Half-quantum vortices in an equal-spin-pairing state

Premises and conventions

SI units are used. The elementary charge is e > 0, a Cooper pair has charge −2e, and Φ₀ = h/2e. The common phase factor of the order parameter is written exp(−iθ). The gauge-invariant phase gradient is then u = ∇θ − (2π/Φ₀)A, with A the vector potential. The superconductor is infinite, the vortices are straight static lines along z, and nothing depends on z. Every vortex energy is a free energy per unit length. In the plane, X and Y are Cartesian coordinates, s and φ are polar coordinates, and r is the distance between two vortex cores.

The London limit is taken: the amplitude of the order parameter is constant outside the cores, which are discs of radius ξ, and each core adds a constant energy. With λ the penetration depth and κ = λ/ξ, we require ξ ≪ λ and ξ ≪ r, and we drop terms that vanish as ξ/λ and ξ/r go to zero. States that are compared carry the same total flux, so the coupling to a uniform applied field cancels in their energy difference.

The modified Bessel functions K₀(x) and K₁(x) are positive, decay exponentially at large x, and obey K₀′ = −K₁ and (xK₁)′ = −xK₀. For x → 0, xK₁ tends to 1 and K₀ + ln x tends to b = ln 2 − γ = 0.116, where γ is Euler's constant.

Problem 1. Allowed windings

A spin-triplet state has the gap matrix Δ = Δ₀ exp(−iθ)(d·σ)iσ_y, multiplied by a fixed orbital factor. Here σ is the vector of Pauli matrices, and the unit vector d is confined to a plane, d = (cos α, sin α, 0). On a counterclockwise loop θ changes by 2πn and α by 2πm. Find the allowed pairs (n, m).

Solution. The matrix d·σ has the off-diagonal elements exp(−iα) and exp(iα). Multiplication by iσ_y from the right makes it diagonal:

Δ↑↑ = −Δ₀ exp[−i(θ + α)],  Δ↓↓ = Δ₀ exp[−i(θ − α)],  Δ↑↓ = 0.

The two members of a pair thus have equal spins along z. Both nonzero components must be single-valued, so n + m and n − m are integers. Hence n and m are either both integers or both half-odd integers.

The full vortex is (n, m) = (1, 0). The half-quantum vortices with positive n are (1/2, 1/2) and (1/2, −1/2). Around either of them the phase advances by π and d turns by ±π, and the two resulting minus signs cancel in Δ. In the first, Δ↑↑ has a vortex and Δ↓↓ has none. In the second the roles are exchanged.

Problem 2. Field and flux

Outside the cores take the free energy density

f = (ρ_s/2)u² + (ρ_sp/2)(∇α)² + B²/2μ₀,   (1)

with a positive superfluid stiffness ρ_s and a positive spin stiffness ρ_sp, both energies per length. Derive the field equations and find the flux of a vortex (n, m).

Solution. Variation with respect to A gives the electric current density

j = (curl B)/μ₀ = (2πρ_s/Φ₀)u.

Define the penetration depth, an energy scale and the stiffness ratio by

1/λ² = μ₀ρ_s(2π/Φ₀)²,  e₀ = Φ₀²/(4πμ₀λ²) = πρ_s,  g = ρ_sp/ρ_s.   (2)

In Gaussian units the same energy scale reads (Φ₀/4πλ)². The current equation becomes λ² curl B = (Φ₀/2π)u. Take its curl. The field B points along z, and the curl of ∇θ is 2πnᵢ times a two-dimensional delta function δᵢ at core i. Therefore

B − λ²∇²B = Φ₀ Σ nᵢδᵢ.   (3)

For one vortex at the origin the decaying solution is

B(s) = (nΦ₀/2πλ²) K₀(s/λ).   (4)

Indeed K₀(s/λ) solves the homogeneous equation for s > 0, and −2πsλ² dB/ds tends to nΦ₀ as s → 0, which matches the source. Integration with (xK₁)′ = −xK₀ gives the flux inside the radius s as nΦ₀[1 − (s/λ)K₁(s/λ)]. The total flux is nΦ₀, whatever the value of m. A half-quantum vortex therefore carries

Φ₀/2 = h/4e = 1.03 × 10⁻¹⁵ Wb.

Variation of α gives ∇²α = 0. A spin rotation about z shifts α by a constant and leaves f unchanged. The associated conserved current, the spin current, is proportional to ρ_sp∇α. Its equation contains neither A nor a length: the electric current is screened beyond λ, and the spin current is unscreened.

Problem 3. Energy of the electric currents and the field

Find the contribution E_ch of the first and third terms of (1) for two vortices with phase windings n₁ and n₂ at the distance r.

Solution. The current equation turns ρ_s u²/2 into λ²(∇B)²/2μ₀, so

E_ch = (1/2μ₀) ∫ [B² + λ²(∇B)²] dX dY,

taken outside the cores. There B = λ²∇²B, and the integrand equals λ² div(B∇B). By the divergence theorem the integral reduces to the core edges, since B vanishes exponentially at infinity. On the edge of core i the outward normal of the integration region points into the core, and the line integral of λ² times the normal derivative of B is nᵢΦ₀. With Bᵢ the field on that edge,

E_ch = (Φ₀/2μ₀)(n₁B₁ + n₂B₂).

Equation (3) is linear, so the fields (4) add:

B₁ = (Φ₀/2πλ²)[n₁K₀(ξ/λ) + n₂K₀(r/λ)],

and B₂ follows by exchanging the indices. With K₀(ξ/λ) = ln κ + b for ξ ≪ λ,

E_ch = e₀[(n₁² + n₂²)(ln κ + b) + 2n₁n₂K₀(r/λ)].   (5)

A full vortex, n₁ = 1 and n₂ = 0, has E_ch = e₀(ln κ + b). Two half-quantum vortices, n₁ = n₂ = 1/2, have

E_ch = (e₀/2)[ln κ + b + K₀(r/λ)].   (6)

Because K₀ decreases, this part of the energy pushes them apart. At infinite separation it is half that of the full vortex.

Problem 4. Energy of the spin current

(a) Show that a group of vortices with total winding M = Σ mᵢ ≠ 0 has infinite energy.
(b) Find the spin energy E_sp of two half-quantum vortices with m₁ = 1/2 and m₂ = −1/2.

Solution. (a) On a circle of radius s around the group, α changes by 2πM. The Cauchy–Schwarz inequality shows that the line integral of (∇α)² along the circle is at least (2πM)²/(2πs). The spin energy between the radii s₀ and R is therefore at least

πρ_sp M² ln(R/s₀) = g e₀M² ln(R/s₀),

with equality for α = Mφ. An isolated half-quantum vortex has the spin energy (g e₀/4) ln(R/ξ) inside the radius R, which diverges as R → ∞. Two half-quantum vortices of finite total energy must have opposite m.

(b) Put core 1 at X = −r/2 and core 2 at X = r/2 on the X axis. With ζ = X + iY define the real functions ψ and α₀ by

ψ + iα₀ = (1/2) ln[(ζ + r/2)/(ζ − r/2)].   (7)

In terms of the distances s₁, s₂ and the polar angles φ₁, φ₂ measured from the two cores, ψ = (1/2) ln(s₁/s₂) and α₀ = (φ₁ − φ₂)/2. The function α₀ is harmonic and has the required windings. Its normal derivative on the core edges vanishes for ξ ≪ r, so it minimises the quadratic spin energy for these windings. Together with θ = (φ₁ + φ₂)/2 it gives Δ↑↑ ∝ exp(−iφ₁) and Δ↓↓ ∝ exp(−iφ₂), both single-valued.

Equation (7) maps the plane, cut along the segment between the cores, one-to-one onto the strip −π/2 < α₀ < π/2. The core edges go to ψ = ±(1/2) ln(r/ξ). By the Cauchy–Riemann equations the Jacobian of the map is (∇α₀)², so

(∇α₀)² dX dY = dψ dα₀.   (8)

The integral of (∇α₀)² is thus the area of a rectangle with the sides ln(r/ξ) and π. It follows that

E_sp = (πρ_sp/2) ln(r/ξ) = (g e₀/2) ln(r/ξ).   (9)

Problem 5. The pair and the full vortex

Let w_f be the core energy of a full vortex and w_h that of either half-quantum vortex. Write down the energies of the two states of flux Φ₀ and their difference.

Solution. The full vortex has uniform α and no spin energy, so its energy is e₀(ln κ + b) + w_f. The energy of the pair is the sum of (6), (9) and 2w_h. To logarithmic accuracy, which means leaving out the constants b, w_f and w_h, these energies are

E_f = e₀ ln(λ/ξ),   (10)

E_p = (e₀/2)[ln(λ/ξ) + K₀(r/λ) + (ρ_sp/ρ_s) ln(r/ξ)].   (11)

In the difference between pair and full vortex the constants can be kept as a single number C. With x = r/λ,

ΔE(r) = (e₀/2)[K₀(x) + g ln(r/ξ) − ln κ + C],   (12)

C = (4w_h − 2w_f)/e₀ − b.

The difference of (11) and (10) is the case C = 0. The constant C shifts ΔE without changing the force between the two cores.

For ξ ≪ r ≪ λ, insert K₀(x) = ln(λ/r) + b into (12):

ΔE = −(e₀/2)(1 − g) ln(r/ξ) + 2w_h − w_f.

At these distances the repulsion by the electric currents and the attraction by the spin current are both logarithmic, with strengths in the ratio of ρ_s to ρ_sp.

Problem 6. Splitting and confinement

(a) Find the force between the two half-quantum vortices and the condition for an equilibrium separation.
(b) Show that the pair is confined.
(c) For the assumed model values κ = 100 and C = 0, find the range of g in which the pair has less energy than the full vortex.

Solution. (a) The outward force per unit length is

F = −dΔE/dr = (e₀/2r)[xK₁(x) − g].   (13)

Since (xK₁)′ = −xK₀ < 0, the function xK₁ falls monotonically from 1 at x = 0 to 0 at infinity.

For g ≥ 1 the force is attractive at every separation, and no equilibrium exists in the range r ≫ ξ. To compare the energies in this case, rewrite (12) as

ΔE = (e₀/2)[K₀(x) + ln x + (g − 1) ln(r/ξ) + C].

The sum K₀ + ln x starts from b and has the positive derivative (1 − xK₁)/x. Hence ΔE > (e₀/2)(b + C) = 2w_h − w_f. Splitting then costs more than the change of core energy, and for C = 0 the cost is positive.

For 0 < g < 1 the force has a single zero r₀ = x₀λ, fixed by

x₀K₁(x₀) = g.   (14)

The force is repulsive below r₀ and attractive above it, so r₀ is the minimum of ΔE. It lies within the premises if x₀κ ≫ 1. Splitting into two separate cores therefore needs

ρ_sp < ρ_s.

(b) For r ≫ λ the term xK₁ decays exponentially, and (13) tends to F = −g e₀/2r. The screened repulsion has died out while the attraction by the unscreened spin current remains. The energy grows as (g e₀/2) ln(r/ξ) without bound, so no finite energy separates the two vortices to infinity.

(c) At the minimum,

ΔE(r₀) = (e₀/2)[K₀(x₀) + g ln x₀ − (1 − g) ln κ + C].   (15)

Solving (14) and inserting the root into (15) gives:

g = 0.20:  x₀ = 2.41,  r₀/ξ = 241,  ΔE/e₀ = −1.72
g = 0.50:  x₀ = 1.26,  r₀/ξ = 126,  ΔE/e₀ = −0.947
g = 0.70:  x₀ = 0.777,  r₀/ξ = 77.7,  ΔE/e₀ = −0.486
g = 0.90:  x₀ = 0.340,  r₀/ξ = 34.0,  ΔE/e₀ = −0.0864
g = 0.97:  x₀ = 0.155,  r₀/ξ = 15.5,  ΔE/e₀ = 0.0258

Because ΔE is stationary in r at r₀, the derivative of (15) with respect to g is (e₀/2) ln(r₀/ξ), which is positive. The minimum energy thus changes sign at most once in the range r₀ > ξ. Eliminating g with (14), the sign change occurs where

K₀(x₀) + x₀K₁(x₀) ln(κx₀) − ln κ + C = 0.

The root is x₀ = 0.208, which corresponds to g = 0.952. Below this ratio the pair has the lower energy. In the last row of the table the pair is in a local minimum that lies above the full vortex. The condition ρ_sp < ρ_s is therefore necessary but not sufficient.

The minimum of the pair energy rises and moves to smaller separations as g grows: it reaches the energy of the full vortex at g = 0.952 and is absent for g = 1. The curves show ΔE(r) from (12) for κ = 100 and C = 0, with r/λ on a logarithmic axis. For r ≫ λ they become rising straight lines, which is the logarithmic confinement by the unscreened spin current.

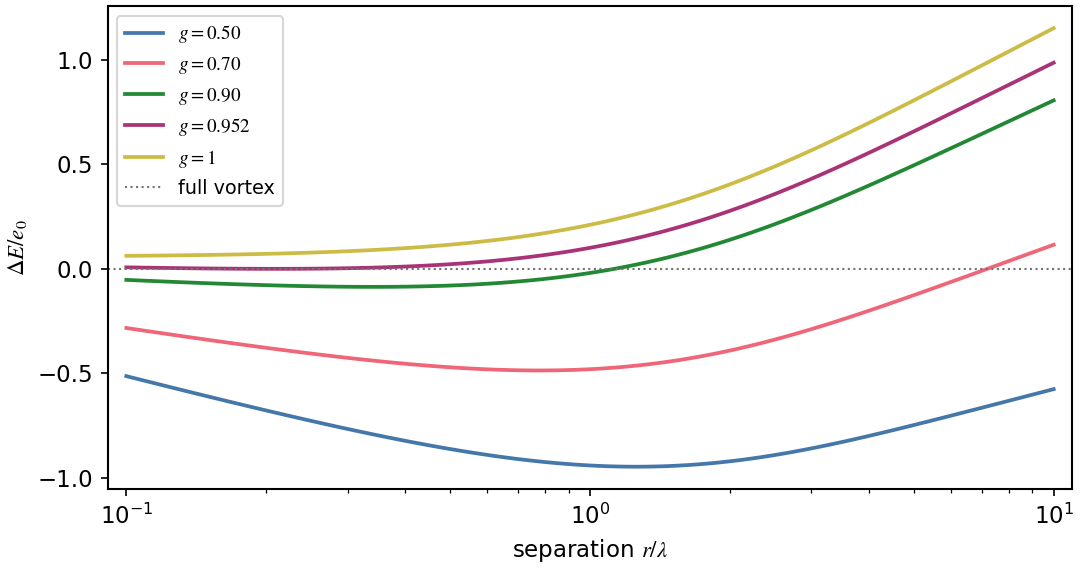

Problem 7. A nematic order parameter

Nematic CuₓBi₂Se₃ is represented by the following assumed model, and the results from here on are those of the model. The crystal has a threefold axis along z. The order parameter η = (η₁, η₂) turns as a vector in the plane under rotations about this axis, and outside the cores it has the form

η = η₀ exp(−iθ)(cos α, sin α).

With D = ∇ + i(2π/Φ₀)A, the gradient energy is assumed to consist of two terms,

f_grad = G₁(|Dη₁|² + |Dη₂|²) + G₂|Im(η₁*Dη₁ + η₂*Dη₂)|²,

where the star denotes the complex conjugate. Let G₁ > 0 and q = G₂η₀²/G₁ > −1. Map this model onto (1) and find when its vortex can split.

Solution. The combinations

η₁ ± iη₂ = η₀ exp[−i(θ ∓ α)]

have the same phases as Δ↓↓ and Δ↑↑, up to a constant. The allowed windings are therefore those of Problem 1. The change α → α + π is undone by θ → θ + π, so the axis (cos α, sin α) is a director. A line around which the director winds by π must carry a half-odd phase winding, the smallest being ±π.

Differentiation gives

Dη = η₀ exp(−iθ)[−iu (cos α, sin α) + ∇α (−sin α, cos α)].

The two unit vectors in the bracket are orthogonal. Hence |Dη₁|² + |Dη₂|² = η₀²[u² + (∇α)²], and Im(η₁*Dη₁ + η₂*Dη₂) = −η₀²u. With the field energy added, this is (1) with

ρ_s = 2G₁η₀² + 2G₂η₀⁴,  ρ_sp = 2G₁η₀²,  g = 1/(1 + q).   (16)

Here ρ_sp is the stiffness of the director, and the neutral current ρ_sp∇α takes the place of the spin current. Problems 2 to 6 carry over. In particular, a director winding of π with a phase winding of π carries the flux h/4e.

For G₂ = 0 the stiffnesses are equal, and by (13) the two half-quantum vortices attract at every separation. Splitting in this model needs G₂ > 0.

Problem 8. Pinning of the director by the crystal

Add to the model a potential V(α) ≥ 0 that vanishes at its minima. Assume that it leaves the core energies unchanged and that α tends to one minimum, α = 0, far from the vortices.

(a) Find the period of V. For its lowest harmonic, find the energy per area of a wall between neighbouring minima.
(b) Show that the energy of the pair grows at least linearly at large r.
(c) Bound from above the energy that V adds to the pair.

Solution. (a) The threefold axis makes V invariant under α → α + 2π/3. Gauge invariance makes it independent of θ and hence invariant under α → α + π. The difference of the two shifts gives the period π/3. The lowest harmonic is

V = V₀ sin²3α.

Define the length ℓ by ℓ² = ρ_sp/(18V₀), and take ℓ ≫ ξ. For a wall that depends on Y, the equation ρ_sp α″ = dV/dα has the first integral (ρ_sp/2)α′² = V, that is α′ = sin(3α)/(3ℓ). Its solution from α = 0 to α = π/3 is

α = (2/3) arctan[exp(Y/ℓ)].

The wall energy per area is the integral of √(2ρ_sp V) over α from 0 to π/3:

τ = (ρ_sp/3ℓ)(2/3) = 2ρ_sp/(9ℓ).

(b) The potential does not involve θ or A, so (6) is unchanged. The full vortex, with α = 0 everywhere, keeps its energy. Let E_d(r) be the minimum of the integral of (ρ_sp/2)(∇α)² + V for the pair. It replaces E_sp.

Take a line parallel to the Y axis that passes between the cores. Closed by a large semicircle, it encircles one core, so α changes by π along it. At each point

(ρ_sp/2)(∂α/∂Y)² + V ≥ √(2ρ_sp V) |∂α/∂Y|,

because the difference of the two sides is a square. A change of π spans three periods of V, so the integral along the line is at least 3τ. Such lines fill the width r − 2ξ, and therefore

E_d ≥ 3τ(r − 2ξ),  3τ = 2g e₀/(3πℓ).   (17)

The pinning thus confines the pair at least linearly, with the tension of three walls.

(c) Since V ≥ 0 and α₀ minimises the gradient energy, E_d ≥ E_sp. Any trial field with the right windings gives an upper bound. Choose an angle δ with 0 < δ < 1/3. Put α = 0 where |α₀| ≤ δ, and elsewhere give α the sign of α₀ and the magnitude

|α| = π(|α₀| − δ)/(π − 2δ).

This field reaches ±π/2 on the cut, so it has the windings of α₀, and it obeys |α| ≤ |α₀|.

Its gradient is larger than that of α₀ by the factor π/(π − 2δ) on a part of the strip of width π − 2δ, and is zero on the rest. By (8) its gradient energy is E_sp multiplied by π/(π − 2δ). The excess over E_sp is

U₁ = g e₀ δ ln(r/ξ)/(π − 2δ).

For the potential energy, measure s and φ from the midpoint of the pair. For s > r/2, equation (7) gives

tan(2|α₀|) = rs|sin φ|/(s² − r²/4).

The right side is largest for |sin φ| = 1, so |α₀| ≤ arctan(r/2s) ≤ r/2s. The trial field therefore vanishes for s > r/2δ. Use sin²3α ≤ 1 for s < 3r/2, and sin²3α ≤ 9α² ≤ 9r²/4s² between s = 3r/2 and s = r/2δ. The potential energy is then at most

U₂ = (9πV₀r²/4)[1 + 2 ln(1/(3δ))] = (g e₀/8)(r/ℓ)²[1 + 2 ln(1/(3δ))].

With U = U₁ + U₂, the energy ΔE_V of the pair relative to the full vortex in the presence of V obeys

ΔE(r) ≤ ΔE_V(r) ≤ ΔE(r) + U(r).   (18)

Problem 9. The model of CuₓBi₂Se₃ with a director winding by π

Use the assumed parameters λ = 1000 nm, κ = 100, q = 0.25, C = 0 and ℓ = 5000 nm.

(a) Without the pinning, find the separation and the energy of the pair.
(b) With the pinning, decide whether the vortex splits and bound the separation. Take δ = 0.002 in the trial field.

Solution. (a) The core radius is ξ = λ/κ = 10 nm. Equations (2) and (16) give

e₀ = 2.71 × 10⁻¹³ J/m,  g = 0.800,
ρ_s = 8.62 × 10⁻¹⁴ J/m,  ρ_sp = 6.90 × 10⁻¹⁴ J/m.

Since g < 1, equation (14) has a root, x₀ = 0.561. The separation is r₀ = 561 nm, or 56.1 core radii, in keeping with the premise r ≫ ξ. From (10) and (11),

E_f = 4.61 e₀ = 1.25 × 10⁻¹² J/m,
E_p = 4.33 e₀ = 1.17 × 10⁻¹² J/m.

The pair lies lower, with ΔE(r₀) = −0.276 e₀ = −7.48 × 10⁻¹⁴ J/m. By (15) this sign persists for other core energies as long as C < 0.553.

(b) The assumed ℓ corresponds to V₀ = 1.53 × 10⁻⁴ J/m³. At r = r₀ the two terms of the bound are U₁ = 0.00205 e₀ and U₂ = 0.0141 e₀. Equation (18) gives

−0.276 e₀ ≤ ΔE_V(r₀) ≤ −0.260 e₀.

The upper bound is negative, so the vortex splits with the pinning included. As U₂ is proportional to 1/ℓ², the bound stays negative for all ℓ > 1130 nm, which is a sufficient condition for splitting at the other parameters given.

Let r₁ be the separation that minimises ΔE_V. Using (18) twice,

ΔE(r₁) ≤ ΔE_V(r₁) ≤ ΔE_V(r₀) ≤ ΔE(r₀) + U(r₀).

So r₁ lies in the interval around r₀ in which (12) exceeds its minimum by no more than U(r₀). Solving for the two ends gives

324 nm ≤ r₁ ≤ 889 nm.

If the cores are pulled apart, (17) applies with 3τ = 9.19 × 10⁻⁹ J/m². This linear lower bound overtakes the logarithmic energy (9) at r = 21.9 ℓ.

In this model of nematic CuₓBi₂Se₃ a vortex of flux h/2e therefore lowers its energy by splitting into two lines of flux h/4e each. The director winds by π around one line and by −π around the other, and the unscreened director distortion binds the two at a separation between 0.324 λ and 0.889 λ.